In a conventional avalanche photodiode with a uniform field, electrons and holes ionize at rates $\alpha$ and $\beta$ per length, and breakdown over a width $d$ occurs when $\beta/\alpha=e^{\beta d}/e^{\alpha d}$. A staircase photodiode confines electron ionization to $N$ abrupt band steps, with probability $P$ at each. Let returning holes ionize with probability $Q$ in each graded layer between steps. The mean-gain equations then diverge at

$$\frac{Q}{P}=\frac{(1+Q)^N}{(1+P)^N}.$$

The exponentials have become powers; the balance is the same.

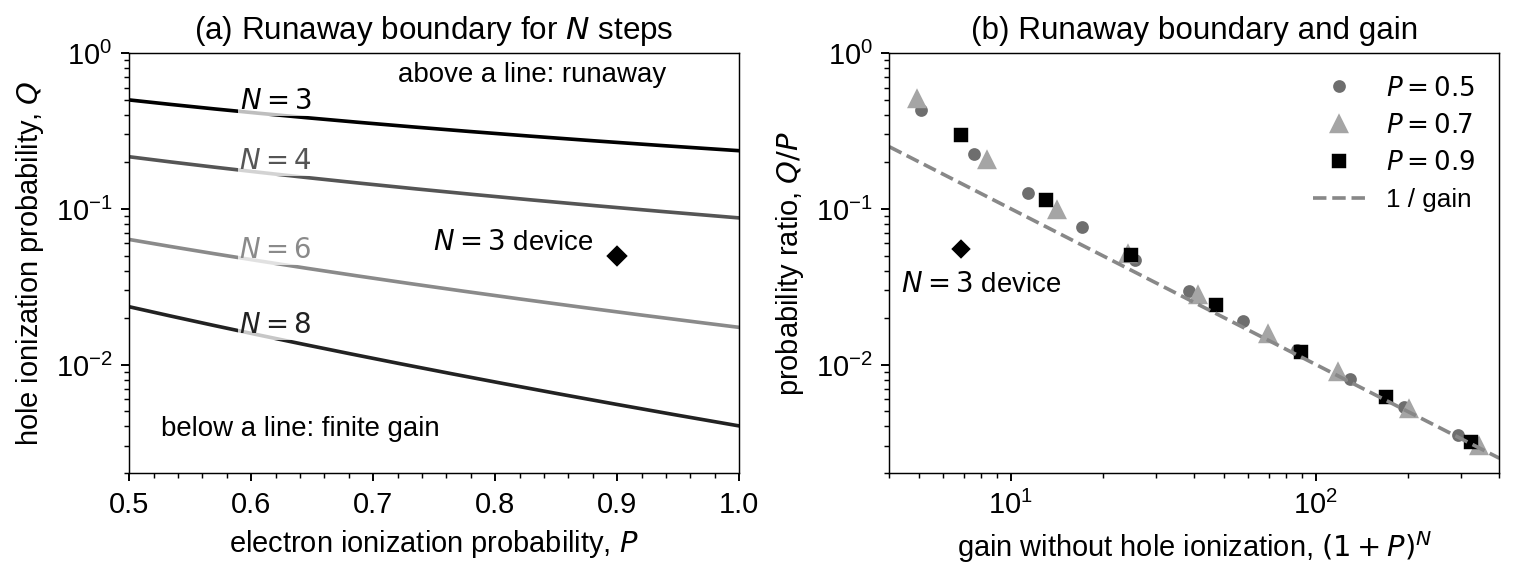

What carries over is the scaling. When $NQ\ll1$, the numerator is nearly one, and the tolerable hole-to-electron ratio is the inverse of the electron-only gain. In panel (b), three quite different values of $P$ therefore merge towards the dashed line at high gain. At the upper left the numerator matters: the first black square lies about a factor of two above the line.

What changes is the design variable. At fixed $\alpha$ and $\beta$, the width $d$ of a conventional diode can be chosen to meet the boundary exactly. At fixed $P$ and $Q$, a staircase grows only by whole steps, and generally jumps across it. Along the black squares, each symbol to the right adds one step, starting from $N=3$. The diamond marks a three-step device with assumed $P=0.9$ and $Q=0.05$. Follow its height to the right: the first square below that level gives the number of steps at which this design runs away. Panel (a) only brackets the answer, between the lines for four and six.

Now take a new design with $P=0.7$ and $Q=0.007$. The ratio is 0.01, so the scaling puts runaway near an electron-only gain of 100, or

$$N\approx\frac{\ln 100}{\ln 1.7}\approx8.7.$$

Eight steps should stay finite and nine should not. The two triangles on either side of $10^{-2}$ confirm it. The usable electron-only gain is thus $1.7^8\approx70$; hole feedback raises the actual gain above that.